# Free parameters on a special position by projection

The symmetry of a site restricts the three coordinates of an atom on it and the six components of its displacement tensor. I derive the restrictions, solve them by averaging over the site group, and count the free parameters as traces of the averaging operators.

## 1. Premises and conventions

**Lattice.** I take a crystal that is periodic in three dimensions. A point is a column $\mathbf x=(x,y,z)^T$ of fractional coordinates. The columns of the matrix $A$ are the Cartesian components of the three basis vectors, so the Cartesian position is $A\mathbf x$. The metric $G=A^TA$ is symmetric and positive definite, and I measure lengths by $|\mathbf v|^2=\mathbf v^TG\,\mathbf v$. The unit matrix is $I$.

**Operations.** A space-group operation $g=(W,\mathbf w)$ moves points and leaves the basis in place: $g\mathbf x=W\mathbf x+\mathbf w$. Applying two operations in succession gives

$$
(W_1,\mathbf w_1)(W_2,\mathbf w_2)=(W_1W_2,\;W_1\mathbf w_2+\mathbf w_1). \tag{1}
$$

Each operation preserves lengths, so

$$
W^TGW=G, \tag{2}
$$

and taking determinants gives $\det W=\pm1$. The distinct linear parts $W$ form the point group of the crystal, which is finite.

**Site group.** The site group $S$ of a point $\mathbf x_0$ consists of all space-group operations with $g\mathbf x_0=\mathbf x_0$. I mean equality of the columns themselves, with no reduction modulo the lattice. If an operation sends $\mathbf x_0$ to $\mathbf x_0+\mathbf l$, with $\mathbf l$ a lattice vector, the member of $S$ is $(W,\mathbf w-\mathbf l)$. Every member of $S$ therefore has

$$
\mathbf w=(I-W)\,\mathbf x_0 . \tag{3}
$$

By (3), two members with the same $W$ are the same operation. The linear parts of $S$ thus form a subgroup of the point group with the same finite order $|S|$. The position is special if $|S|>1$.

**Atom.** I describe the atom on the site by a normalised probability density $\rho(\mathbf x)$ with finite second moments. My physical premise is that this density has the symmetry of the site: $\rho(g\mathbf x)=\rho(\mathbf x)$ for every $g$ in $S$. The mean position and the displacement tensor are

$$
\bar{\mathbf x}=\int\mathbf x\,\rho(\mathbf x)\,d^3x,\qquad
U=\int(\mathbf x-\bar{\mathbf x})(\mathbf x-\bar{\mathbf x})^T\rho(\mathbf x)\,d^3x .
$$

In this convention $U$ is dimensionless, and the Cartesian tensor is $C=AUA^T$. Both are symmetric. They are positive definite because a density gives zero probability to any plane, so the variance along every direction is positive.

**Counting.** The number of free parameters is the dimension of the set of solutions of the symmetry constraints. I call it $n_x$ for the position and $n_U$ for the tensor.

## 2. The constraints

I substitute $\mathbf x=W\mathbf y+\mathbf w$ in the integral for the mean, with $(W,\mathbf w)$ in $S$. The volume element is unchanged because $|\det W|=1$, and the density is unchanged by premise. Using the normalisation,

$$
\bar{\mathbf x}=\int(W\mathbf y+\mathbf w)\,\rho(\mathbf y)\,d^3y=W\bar{\mathbf x}+\mathbf w . \tag{4}
$$

Subtracting (4) from the substitution gives $\mathbf x-\bar{\mathbf x}=W(\mathbf y-\bar{\mathbf x})$, in which the translation has cancelled. The same substitution in the second moment then yields

$$
U=WUW^T . \tag{5}
$$

Equations (4) and (5) must hold for every member of $S$.

To see that symmetry imposes nothing further on these two moments, I take any $\bar{\mathbf x}$ that satisfies (4) and any positive definite $U$ that satisfies (5), and form the Gaussian density

$$
\rho(\mathbf x)\propto\exp\!\left[-\tfrac12(\mathbf x-\bar{\mathbf x})^TU^{-1}(\mathbf x-\bar{\mathbf x})\right].
$$

Equation (4) gives $g\mathbf x-\bar{\mathbf x}=W(\mathbf x-\bar{\mathbf x})$, and the inverse of (5) gives $W^TU^{-1}W=U^{-1}$. The exponent is therefore invariant under $S$. Each such pair $(\bar{\mathbf x},U)$ belongs to an admissible density, so counting the solutions of (4) and (5) is the whole problem.

## 3. The averaging lemma

Let $S$ act on a finite-dimensional real vector space by linear maps $D(g)$ that form a representation, $D(g')D(g)=D(g'g)$. I call a vector $v$ invariant if $D(g)v=v$ for all $g$, and I define the average

$$
\mathcal P=\frac1{|S|}\sum_{g\in S}D(g).
$$

**The image of $\mathcal P$ is the invariant subspace.** For a fixed $g'$, the product $g'g$ runs once through $S$ as $g$ does. Hence

$$
D(g')\,\mathcal P=\frac1{|S|}\sum_{g\in S}D(g'g)=\mathcal P , \tag{6}
$$

and every vector $\mathcal Pv$ is invariant. Conversely, if $v$ is invariant, each of the $|S|$ terms of the sum returns $v$, so $\mathcal Pv=v$ and $v$ lies in the image.

**The trace of $\mathcal P$ is the dimension of that subspace.** Averaging (6) over $g'$ gives $\mathcal P^2=\mathcal P$. Any vector splits as $v=\mathcal Pv+(v-\mathcal Pv)$, with the first part in the image and the second in the kernel. A vector that lies in both obeys $v=\mathcal Pv=0$, so the sum is direct. In a basis adapted to this splitting, $\mathcal P$ is diagonal, with a 1 for each invariant direction and a 0 for each of the others. Since the trace is linear and independent of the basis,

$$
\dim(\text{invariant subspace})=\operatorname{tr}\mathcal P=\frac1{|S|}\sum_{g\in S}\operatorname{tr}D(g). \tag{7}
$$

**The average is the nearest invariant vector.** Suppose that the maps $D(g)$ preserve an inner product. Then $\langle D(g)v,v'\rangle=\langle v,D(g^{-1})v'\rangle$. The inverses also run once through $S$, so averaging gives $\langle\mathcal Pv,v'\rangle=\langle v,\mathcal Pv'\rangle$. It follows that $v-\mathcal Pv$ is orthogonal to every invariant vector. For any invariant $f$, the theorem of Pythagoras then gives

$$
\|v-f\|^2=\|v-\mathcal Pv\|^2+\|\mathcal Pv-f\|^2 , \tag{8}
$$

which is smallest at $f=\mathcal Pv$.

## 4. Free coordinates

Equation (4) is inhomogeneous, so I make it linear before using the lemma. With (3),

$$
g\mathbf x-\mathbf x=(W-I)(\mathbf x-\mathbf x_0).
$$

A point is therefore fixed by $S$ precisely when its offset from $\mathbf x_0$ is invariant under all the linear parts. By (1) these multiply as the operations do, so $D(g)=W$ is a representation.

I now average the full operations, translations included:

$$
\Pi=\frac1{|S|}\sum_{g\in S}(W,\mathbf w)=(P,\mathbf p),\qquad
P=\frac1{|S|}\sum_{g\in S}W,\qquad
\mathbf p=\frac1{|S|}\sum_{g\in S}\mathbf w . \tag{9}
$$

The point $\Pi\mathbf x=P\mathbf x+\mathbf p$ is the centroid of the $|S|$ images of $\mathbf x$. Averaging (3) gives $\mathbf p=(I-P)\mathbf x_0$, so

$$
\Pi\mathbf x=\mathbf x_0+P(\mathbf x-\mathbf x_0).
$$

By the lemma, $P$ projects onto the invariant offsets. Thus $\Pi$ sends every point to a solution of (4) and leaves every solution in place. The solutions form the affine set $\mathbf x_0+\operatorname{im}P$, and (7) gives its dimension:

$$
\boxed{\,n_x=\frac1{|S|}\sum_{g\in S}\operatorname{tr}W\,} \tag{10}
$$

All the conditions (4) together are equivalent to the single equation $\Pi\bar{\mathbf x}=\bar{\mathbf x}$. By (2), the linear parts preserve the inner product defined by $G$, so (8) makes $\Pi\mathbf x$ the allowed position nearest to $\mathbf x$, in an oblique cell as well as in a rectangular one.

The translations do not enter the count, but they locate the solution set. Changing one $\mathbf w$ by a lattice vector $\mathbf l$ would shift $\mathbf p$ by $\mathbf l/|S|$. This is why I defined $S$ without reduction modulo the lattice.

I still have to check that a small move within the solution set does not raise the symmetry. The orbit of $\mathbf x_0$ is a finite union of shifted lattices, so there is a shortest distance $\delta>0$ from $\mathbf x_0$ to another point of the orbit. Let $|\mathbf x-\mathbf x_0|<\delta/2$, and let a space-group operation $g$ fix $\mathbf x$. The triangle inequality and the preservation of lengths give

$$
|g\mathbf x_0-\mathbf x_0|\le|g\mathbf x_0-g\mathbf x|+|\mathbf x-\mathbf x_0|=2|\mathbf x-\mathbf x_0|<\delta .
$$

Hence $g\mathbf x_0=\mathbf x_0$, and $g$ belongs to $S$. Every solution of (4) within $\delta/2$ of $\mathbf x_0$ has the site group $S$ itself, so all $n_x$ coordinates can be varied at fixed site symmetry.

## 5. Free tensor components

The symmetric $3\times3$ matrices form a six-dimensional space, on which I set $D(g)U=WUW^T$. This map is linear and preserves symmetry of the matrix. It is a representation, because

$$
W_1(W_2UW_2^T)W_1^T=(W_1W_2)\,U\,(W_1W_2)^T .
$$

Its invariant vectors are the solutions of (5), and its projector is

$$
Q(U)=\frac1{|S|}\sum_{g\in S}WUW^T . \tag{11}
$$

To use (7) I need the trace $\chi(W)$ of $D(g)$ on the six-dimensional space. With the unit columns $\mathbf e_i$, I choose the basis

$$
E_{ii}=\mathbf e_i\mathbf e_i^T,\qquad E_{ij}=\mathbf e_i\mathbf e_j^T+\mathbf e_j\mathbf e_i^T\quad(i<j).
$$

The coefficient of $E_{ij}$ in a symmetric matrix is the $(i,j)$ entry of that matrix. The diagonal elements of $D(g)$ in this basis are therefore

$$
(WE_{ii}W^T)_{ii}=W_{ii}^2,\qquad
(WE_{ij}W^T)_{ij}=W_{ii}W_{jj}+W_{ij}W_{ji},
$$

with no sum over repeated indices. Adding the six of them,

$$
\chi(W)=\sum_iW_{ii}^2+\sum_{i<j}\left(W_{ii}W_{jj}+W_{ij}W_{ji}\right).
$$

I compare this with the two expansions

$$
(\operatorname{tr}W)^2=\sum_iW_{ii}^2+2\sum_{i<j}W_{ii}W_{jj},\qquad
\operatorname{tr}(W^2)=\sum_iW_{ii}^2+2\sum_{i<j}W_{ij}W_{ji}.
$$

Half their sum is $\chi(W)$, and (7) becomes

$$
\boxed{\,n_U=\frac1{|S|}\sum_{g\in S}\frac{(\operatorname{tr}W)^2+\operatorname{tr}(W^2)}{2}\,} \tag{12}
$$

The constraints are equivalent to the single equation $Q(U)=U$. The count used nothing about $U$ beyond its symmetry and (5), so it holds for any symmetric second-rank site tensor with that transformation law.

**Positivity does not lower the count.** Inverting (2) gives $WG^{-1}W^T=G^{-1}$, so the positive definite matrix $G^{-1}$ is invariant at every site. It represents the isotropic tensor, since $AG^{-1}A^T=I$, and it shows that $n_U\ge1$. Positive definiteness survives sufficiently small changes of the entries. The positive definite solutions thus form a nonempty open part of the invariant subspace and have the same dimension $n_U$.

**Projection preserves positivity and the mean-square displacement.** If $U$ is positive definite, so is each term of (11), and hence so is $Q(U)$. The mean-square displacement is $\operatorname{tr}C=\operatorname{tr}(GU)$. By cyclic permutation and (2), $\operatorname{tr}(GWUW^T)=\operatorname{tr}(GU)$ for each term, so $Q$ leaves it unchanged.

**Projection gives the nearest allowed tensor.** I use the inner product $\langle U,V\rangle=\operatorname{tr}(GUGV)$, for which $\langle U,U\rangle$ is the sum of the squares of all nine Cartesian components. By (2), replacing $U$ and $V$ with $WUW^T$ and $WVW^T$ does not change it. Equation (8) then identifies $Q(U)$ as the solution of (5) nearest to $U$ in this norm.

## 6. The summands by type of operation

A change of basis replaces each $W$ by a similar matrix, and a change of origin leaves it alone. Neither alters the traces in (10) and (12). Sites in one orbit have conjugate site groups, so they too have equal counts.

By (2), the Cartesian matrix $AWA^{-1}$ is orthogonal. It is therefore $\varepsilon=\det W$ times a proper rotation through some angle $\theta$, and the eigenvalues of $W$ are $\varepsilon$ and $\varepsilon e^{\pm i\theta}$. This gives

$$
\operatorname{tr}W=\varepsilon(1+2\cos\theta),\qquad
\operatorname{tr}(W^2)=1+2\cos2\theta=4\cos^2\theta-1,
$$

$$
\chi=\tfrac12\left[(1+2\cos\theta)^2+4\cos^2\theta-1\right]=2\cos\theta\,(1+2\cos\theta). \tag{13}
$$

In a primitive basis $W$ has integer entries, so $2\cos\theta$ is an integer. That leaves five angles between $0$ and $\pi$:

| $\theta$ | symbol for $\varepsilon=+1$ | symbol for $\varepsilon=-1$ | $\varepsilon\operatorname{tr}W$ | $\chi$ |
|---|---|---|---|---|
| $0$ | $1$ | $\bar1$ | $3$ | $6$ |
| $\pi$ | $2$ | $m$ | $-1$ | $2$ |
| $2\pi/3$ | $3$ | $\bar3$ | $0$ | $0$ |
| $\pi/2$ | $4$ | $\bar4$ | $1$ | $0$ |
| $\pi/3$ | $6$ | $\bar6$ | $2$ | $2$ |

For a general position the sums contain the identity alone, and I recover $n_x=3$ and $n_U=6$. If $S$ contains an inversion, its linear parts come in pairs $W$ and $-W$ whose traces cancel, so $n_x=0$. The sign $\varepsilon$ has dropped out of (13). Adding an inversion to a site group that lacks one therefore doubles both the sum in (12) and the order, and leaves $n_U$ unchanged.

## 7. Oxygen on 32e in a model spinel

I treat a model of spinel MgAl₂O₄ defined by the space group $Fd\bar3m$, with oxygen on the position 32e. The conventional cell is cubic with edge $a$, so $A=aI$ and $C=a^2U$. The lattice is face-centred, with four lattice points per cell, and the point group $m\bar3m$ has order 48.

I put the origin at an inversion centre (origin choice 2). In this setting the group contains the inversion $(-I,\mathbf 0)$, the six operations $(M,\mathbf 0)$ that permute the coordinates, and the twofold rotation

$$
k=(H,\mathbf t),\qquad H=\operatorname{diag}(-1,-1,1),\qquad \mathbf t=\left(\tfrac14,\tfrac14,0\right)^T .
$$

One oxygen atom sits at $(\xi,\xi,\xi)^T$, and I take $\tfrac18<\xi<\tfrac38$.

### The site group

The six permutations fix this point and form the group $3m$. The subgroups of $m\bar3m$ that properly contain it are $\bar3m$, $\bar43m$ and $m\bar3m$ itself, and each of these contains $-I$ or $H$. A larger site group would thus need an operation $(-I,\mathbf l)$ or $(H,\mathbf t+\mathbf l)$ that fixes the point, with $\mathbf l$ a lattice vector.

The first requires $\mathbf l=2\xi\,(1,1,1)^T$, which is a vector of the face-centred lattice when $2\xi$ is an integer. The second requires $\mathbf l=(2\xi-\tfrac14,\,2\xi-\tfrac14,\,0)^T$, which is one when $\xi$ differs from $\tfrac18$ by a multiple of $\tfrac14$. Neither happens in my interval. Hence $|S|=6$, and the orbit–stabiliser theorem gives $4\cdot48/6=32$ atoms per cell.

To have nonzero translation parts in the average, I work with the equivalent atom obtained by applying $k$:

$$
\mathbf x_0=\left(\tfrac14-\xi,\;\tfrac14-\xi,\;\xi\right)^T .
$$

Since $k$ is its own inverse, the site group of this atom consists of the operations $k(M,\mathbf 0)k$. By (1) they equal $(HMH,\;HM\mathbf t+\mathbf t)$. Written out, they are:

| image of $(x,y,z)$ | type | $\operatorname{tr}W$ | $\operatorname{tr}(W^2)$ | $\chi$ |
|---|---|---|---|---|
| $(x,\;y,\;z)$ | $1$ | $3$ | $3$ | $6$ |
| $(\tfrac14-z,\;x,\;\tfrac14-y)$ | $3$ | $0$ | $0$ | $0$ |
| $(y,\;\tfrac14-z,\;\tfrac14-x)$ | $3$ | $0$ | $0$ | $0$ |
| $(y,\;x,\;z)$ | $m$ | $1$ | $3$ | $2$ |
| $(\tfrac14-z,\;y,\;\tfrac14-x)$ | $m$ | $1$ | $3$ | $2$ |
| $(x,\;\tfrac14-z,\;\tfrac14-y)$ | $m$ | $1$ | $3$ | $2$ |

Equations (10) and (12) give

$$
n_x=\frac{3+2\cdot0+3\cdot1}{6}=1,\qquad n_U=\frac{6+2\cdot0+3\cdot2}{6}=2 .
$$

### The position

Averaging the six images in the table gives $(x+y-z)/3+\tfrac1{12}$ for each of the first two coordinates and $(z-x-y)/3+\tfrac16$ for the third. With $\mathbf s=(1,1,-1)^T$, the two parts of the projector (9) are

$$
P=\tfrac13\,\mathbf s\mathbf s^T,\qquad \mathbf p=\left(\tfrac1{12},\tfrac1{12},\tfrac16\right)^T .
$$

An arbitrary point is sent to

$$
\Pi\mathbf x=\left(\tfrac14-\xi,\;\tfrac14-\xi,\;\xi\right)^T,\qquad \xi=\frac{z-x-y}{3}+\frac16 . \tag{14}
$$

This is a line along $\mathbf s$, the threefold axis, with one parameter as counted.

### The tensor

Because $C=a^2U$, I can apply (11) directly to $C$. With $W=HMH$, the average takes three steps.

1. Forming $HCH$ reverses the signs of $C_{13}$ and $C_{23}$.
2. Averaging over the six permutations replaces each diagonal entry by the mean of the three diagonal entries, and each off-diagonal entry by the mean of the three off-diagonal entries. Each index, and each unordered pair of indices, is sent to each of its three possible images twice.
3. Conjugating again with $H$ reverses the signs of the $(1,3)$ and $(2,3)$ entries once more.

The result is

$$
Q(C)=\begin{pmatrix}\sigma&\tau&-\tau\\ \tau&\sigma&-\tau\\ -\tau&-\tau&\sigma\end{pmatrix},\qquad
\sigma=\frac{C_{11}+C_{22}+C_{33}}{3},\qquad
\tau=\frac{C_{12}-C_{13}-C_{23}}{3}. \tag{15}
$$

It has two parameters, as counted. I can write it as $(\sigma-\tau)I+\tau\,\mathbf s\mathbf s^T$. Since $\mathbf s^T\mathbf s=3$, the principal values along the threefold axis and in the plane normal to it are

$$
C_\parallel=\sigma+2\tau,\qquad C_\perp=\sigma-\tau . \tag{16}
$$

Both are positive when $-\sigma/2<\tau<\sigma$.

## 8. Numerical illustration

All inputs here are assumed parameters of the model, and the results are the model's. I assume a cell edge $a$ = 8.1 Å and an unconstrained trial position with $x$ = −0.012, $y$ = −0.007 and $z$ = 0.264.

Equation (14) gives $\xi$ = 0.2610, which lies between $\tfrac18$ and $\tfrac38$, so the projected point is a 32e site. Its coordinates are (-0.0110, -0.0110, 0.2610). The distance from the trial point to this nearest allowed position is 0.0413 Å. Leaving the translation parts out of the average would displace the result by $|\mathbf p|=a\sqrt6/12$, which is 1.65 Å.

For the displacement tensor I assume the positive definite trial values in the middle column below. Equation (15) gives the last column.

| component | trial value (Å²) | projected value (Å²) |
|---|---|---|
| $C_{11}$ | 0.0050 | 0.0056 |
| $C_{22}$ | 0.0062 | 0.0056 |
| $C_{33}$ | 0.0056 | 0.0056 |
| $C_{12}$ | 0.0009 | 0.0006 |
| $C_{13}$ | −0.0002 | -0.0006 |
| $C_{23}$ | −0.0007 | -0.0006 |

The mean-square displacement is 0.0168 Å² both before and after projection. From (16), $C_\parallel$ = 0.0068 Å² and $C_\perp$ = 0.0050 Å². The root-mean-square displacement is 0.0825 Å along the threefold axis and 0.0707 Å along any direction normal to it, so the model's displacement ellipsoid is elongated along the axis.

Three different curves for the trial tensor merge into one, their mean, on projection. They show the variance $\mathbf n^TC\,\mathbf n$ along a unit vector $\mathbf n$ tilted by an angle $\varphi$ from $\mathbf s$ towards $[1\bar10]$, $[011]$ or $[\bar10\bar1]$, three directions related by the threefold rotation. The projected curve falls from $C_\parallel$ = 0.0068 Å² on the axis, where all the curves agree, to $C_\perp$ = 0.0050 Å² at $\varphi=\pi/2$.

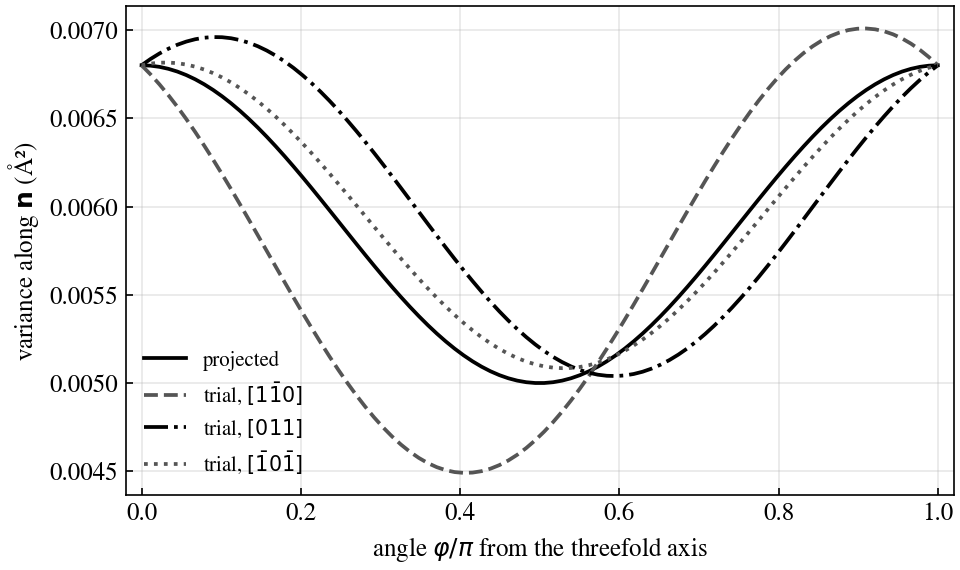

The nine trial numbers have been reduced to the $n_x+n_U=3$ free parameters of the oxygen site: $\xi$ = 0.2610, $\sigma$ = 0.0056 Å² and $\tau$ = 0.0006 Å².